Dear colleague,

The cubic level scheme gives your Mn³⁺ site an orbitally degenerate ground level, $^5E_g$. The scheme places the six oxygen neighbours on three perpendicular axes and assumes that all six act on the d electrons with equal strength. If the site is elongated, the level splits in first order in the elongation, while the cubic parameter $Dq$ changes in second order. A cubic average therefore keeps the centre of the ground pair and loses its splitting. Below I derive that splitting and evaluate it for a model of your site.

**The cubic result**

Each ligand $j$ sits at distance $R_j$ in the direction $\mathbf n_j$ and repels the d electrons. I take the ligand contributions as additive and axially symmetric about their bonds. After the radial average, one electron feels

$$V=\sum_j\left[a_2(R_j)\,P_2(\hat{\mathbf r}\cdot\mathbf n_j)+a_4(R_j)\,P_4(\hat{\mathbf r}\cdot\mathbf n_j)\right],\qquad a_k>0 .$$

Odd ranks and ranks above 4 have no matrix elements between d orbitals. Rank 0 shifts all states of a configuration equally, so I put the energy zero at the centre of the term. Spin–orbit coupling is left out throughout.

Within a term of orbital momentum $L$, the Legendre functions about the $z$ axis, summed over the electrons, become operator equivalents:

$$\sum P_2\to\tfrac12\alpha\,O_2^0,\qquad \sum P_4\to\tfrac18\beta\,O_4^0,$$

$$O_2^0=3L_z^2-L(L+1),\qquad O_4^4=\tfrac12\left(L_+^4+L_-^4\right),$$

$$O_4^0=35L_z^4-30L(L+1)L_z^2+25L_z^2-6L(L+1)+3L^2(L+1)^2 .$$

For d¹ ($^2D$) the factors are $\alpha=-2/21$ and $\beta=2/63$. For d² ($^3F$) the fourth-rank factor is $\beta=-2/315$.

Now place the six ligands in the directions $\pm x$, $\pm y$ and $\pm z$, and let all six have the same $a_2$ and $a_4$. The rank-two terms cancel, because $P_2(x)+P_2(y)+P_2(z)=0$ for the components of a unit vector. The rank-four terms combine into

$$H_{\rm cub}=\tfrac{7}{16}\,a_4\,\beta\left(O_4^0+5O_4^4\right)=\tfrac{21}{8}\,Dq\,\beta\left(O_4^0+5O_4^4\right),\qquad Dq=\frac{a_4}{6}.$$

Its eigenvalues within the ground term are the first-order weak-field energies:

| Configuration (high spin) | Levels |
|---|---|
| d¹, d⁶ | $T_{2g}$: $-4Dq$; $E_g$: $+6Dq$ |
| d⁴, d⁹ | $E_g$: $-6Dq$; $T_{2g}$: $+4Dq$ |
| d², d⁷ | $T_{1g}$: $-6Dq$; $T_{2g}$: $+2Dq$; $A_{2g}$: $+12Dq$ |
| d³, d⁸ | $A_{2g}$: $-12Dq$; $T_{2g}$: $-2Dq$; $T_{1g}$: $+6Dq$ |

Five parallel electrons form a spherical half-shell. Adding such a half-shell leaves the pattern unchanged, and removing electrons from it reverses all signs. Mn³⁺ is d⁴, a half-shell with one hole, so its $^5D$ term has $\alpha=+2/21$ and $\beta=-2/63$.

**Where equal strength enters**

It enters twice. It removes the rank-two field, and it ties $O_4^0$ to $O_4^4$ in the fixed ratio 1 : 5. Both steps fail as soon as one pair of ligands moves away from the other four.

Let the two ligands on the $z$ axis have strengths $a_k^z$ and the four in the plane $a_k^p$, and define

$$\Delta_k=a_k^p-a_k^z .$$

For longer axial bonds and strengths that fall with distance, both $\Delta_k$ are positive. The site is then a regular octahedron of strength $a_k^p$ minus an axial deficit $2\Delta_2P_2(z)+2\Delta_4P_4(z)$. In operator form,

$$H=\tfrac{7}{16}\,a_4^p\,\beta\left(O_4^0+5O_4^4\right)-\alpha\,\Delta_2\,O_2^0-\tfrac14\,\beta\,\Delta_4\,O_4^0 .$$

**The corrected levels**

For $L=2$ the real orbital states diagonalise all three parts. I label each state of $^5D$ by the orbital that holds the hole. On the hole states $z^2$, $x^2-y^2$, $xy$ and $(xz,yz)$, $O_2^0$ has the values $-6,\,6,\,6,\,-3$ and $O_4^0$ the values $72,\,12,\,12,\,-48$. The cubic combination gives 72 on the first two and $-48$ on the others. With the d⁴ factors this yields

| Hole in | Level | Energy |
|---|---|---|
| $x^2-y^2$ | $^5B_{1g}$ | $-a_4^p-\frac47\Delta_2+\frac{2}{21}\Delta_4$ |
| $z^2$ | $^5A_{1g}$ | $-a_4^p+\frac47\Delta_2+\frac47\Delta_4$ |
| $xy$ | $^5B_{2g}$ | $\frac23a_4^p-\frac47\Delta_2+\frac{2}{21}\Delta_4$ |
| $xz,\,yz$ | $^5E_g$ | $\frac23a_4^p+\frac27\Delta_2-\frac{8}{21}\Delta_4$ |

The last row is a level of the tetragonal site; it descends from the cubic $^5T_{2g}$.

These energies need no higher-order mixing within the d⁴ configuration. Four parallel electrons in five orbitals have five orbital states, and those are the whole $^5D$ term, so there is no other quintet to mix with. The four levels in the table also have four different symmetries.

The difference of the first two rows is the splitting of the cubic ground level:

$$\boxed{\;\delta_E=E(^5A_{1g})-E(^5B_{1g})=\tfrac87\Delta_2+\tfrac{10}{21}\Delta_4\;}$$

The upper level splits by

$$\delta_T=E(^5E_g)-E(^5B_{2g})=\tfrac67\Delta_2-\tfrac{10}{21}\Delta_4 .$$

In $\delta_E$ the two ranks add, and in $\delta_T$ they oppose each other.

**What the cubic average keeps**

Suppose the long axis points along $x$, $y$ and $z$ with equal weight, and average the Hamiltonian over these three orientations. The rank-two operators sum to zero. The three copies of $O_4^0$ sum to $\frac74(O_4^0+5O_4^4)$. What remains is $H_{\rm cub}$ with

$$\overline{Dq}=\frac16\left(a_4^p-\frac{\Delta_4}{3}\right)=\frac16\cdot\frac{2a_4^z+4a_4^p}{6},$$

which is the mean strength of the six ligands divided by 6. In terms of this parameter the table reads

$$E(^5B_{1g}),\,E(^5A_{1g})=-6\overline{Dq}\mp\tfrac12\delta_E,$$

$$E(^5B_{2g})=4\overline{Dq}-\tfrac23\delta_T,\qquad E(^5E_g)=4\overline{Dq}+\tfrac13\delta_T .$$

So the cubic formula gives the correct centre of each group of levels. The splitting is a different matter. Turning the long axis from $z$ to $x$ is a rotation, and a rotation leaves the eigenvalues of $H$ unchanged. In a crystal whose sites have static long axes in all three directions, every site therefore has the same gap $\delta_E$, although the averaged Hamiltonian has none. Averaging the structure first and computing the levels afterwards removes a gap that each site possesses.

**First order in the elongation**

To connect the gap with bond lengths, I keep the mean distance $R_0$ fixed and write

$$R_z=R_0(1+2u),\qquad R_p=R_0(1-u).$$

I also assume the multipole distance law $a_k\propto R^{-(k+1)}$. Let $Dq_0$ be the cubic parameter at $u=0$, and let $\rho=a_2(R_0)/a_4(R_0)$. To first order in $u$, $\Delta_k=3(k+1)\,u\,a_k(R_0)$. With $a_4(R_0)=6Dq_0$ this gives

$$\delta_E\simeq\tfrac{12}{7}\,(25+36\rho)\,Dq_0\,u,\qquad \delta_T\simeq\tfrac{12}{7}\,(27\rho-25)\,Dq_0\,u .$$

The cubic parameter itself has no linear term, because the mean distance is fixed:

$$\overline{Dq}\simeq Dq_0\,(1+30u^2).$$

This is the contrast stated at the beginning. The ratio $\rho$ is a new parameter: the cubic theory contains no rank-two strength, so a value of $Dq$ alone does not determine $\delta_E$. The sign is determined, however. For $u>0$ both $\Delta_k$ are positive and $^5B_{1g}$ is the ground level; for $u<0$ both are negative and $^5A_{1g}$ takes its place.

**How large it is for your site**

I use a model Mn³⁺ site with these assumed parameters: $10Dq_0$ = 1.5 eV, $\rho$ = 1, $R_0$ = 2.00 Å and $u$ = 0.04. The axial bonds are then 2.16 Å long and the planar ones 1.92 Å. The full distance law, without the expansion in $u$, gives:

| Level | Cubic average (eV) | Elongated site (eV) |
|---|---|---|
| $^5B_{1g}$ | −0.940 | −1.23 |
| $^5A_{1g}$ | −0.940 | −0.650 |
| $^5B_{2g}$ | 0.627 | 0.610 |
| $^5E_g$ | 0.627 | 0.635 |

The ground pair is split by $\delta_E$ = 0.580 eV; the linear formula gives 0.627 eV. Each member moves from its cubic position by half the gap, which is 30.8 % of $6\overline{Dq}$. The upper level splits by 0.0256 eV. By comparison, $10\overline{Dq}$ differs from $10Dq_0$ by 0.0667 eV.

Since $\rho$ is assumed, it helps to separate its share. The rank-four part of $\delta_E$, which does not depend on $\rho$, is 0.234 eV. The remaining 0.346 eV is proportional to $\rho$. Any positive $\rho$ thus leaves a gap above the rank-four value.

The elongation $u$ is varied in the plot, which shows the four levels from the full distance law and the cubic average of the ground pair, with $10Dq_0$ = 1.5 eV, $\rho$ = 1 and $R_0$ = 2.00 Å held fixed. The two lower levels move apart on either side of the cubic average as the site elongates, while the two upper levels stay close together.

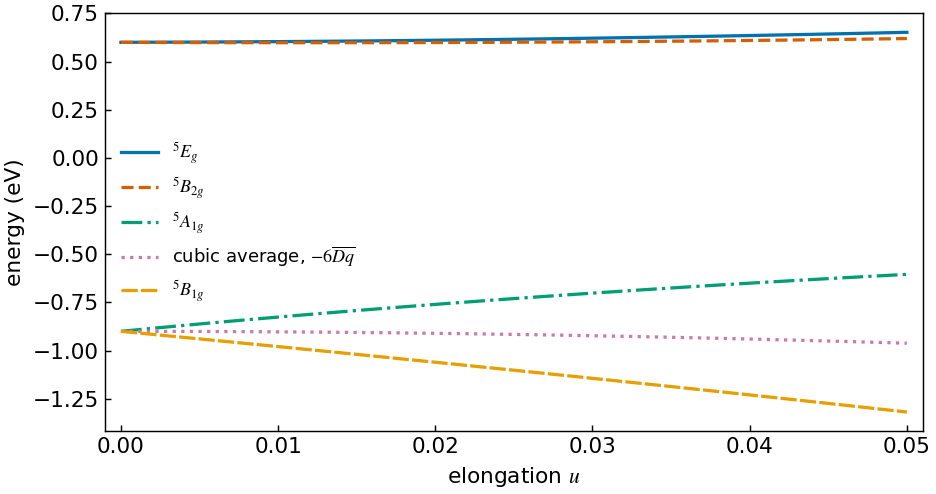

You can also ask how regular the octahedron must be before the splitting drops to the thermal energy. Setting the linear $\delta_E$ equal to $k_BT$ at 300 K gives $u$ = 0.00165. This corresponds to a difference $R_z-R_p=3uR_0$ of 0.00989 Å between the long and short bonds. In this model, a larger difference makes the gap exceed $k_BT$.

**Reading a spectrum**

Let $\varepsilon_1$, $\varepsilon_2$ and $\varepsilon_3$ be the excitation energies from $^5B_{1g}$ to $^5A_{1g}$, $^5B_{2g}$ and $^5E_g$. The weighted mean of the last two is $10\overline{Dq}+\frac12\delta_E$. If you identify that mean with the cubic splitting, you overestimate it by $\frac12\delta_E$, here 0.290 eV. The level formulas remove the error:

$$10\overline{Dq}=\frac{\varepsilon_2+2\varepsilon_3}{3}-\frac{\varepsilon_1}{2}.$$

For the model site, $\varepsilon_1$, $\varepsilon_2$ and $\varepsilon_3$ are 0.580, 1.84 and 1.87 eV, and the formula returns $10\overline{Dq}$ = 1.57 eV. The relation contains neither $\rho$ nor the distance law, so it holds for any elongated site with additive, axially symmetric ligands on three perpendicular axes and $^5B_{1g}$ as its ground level.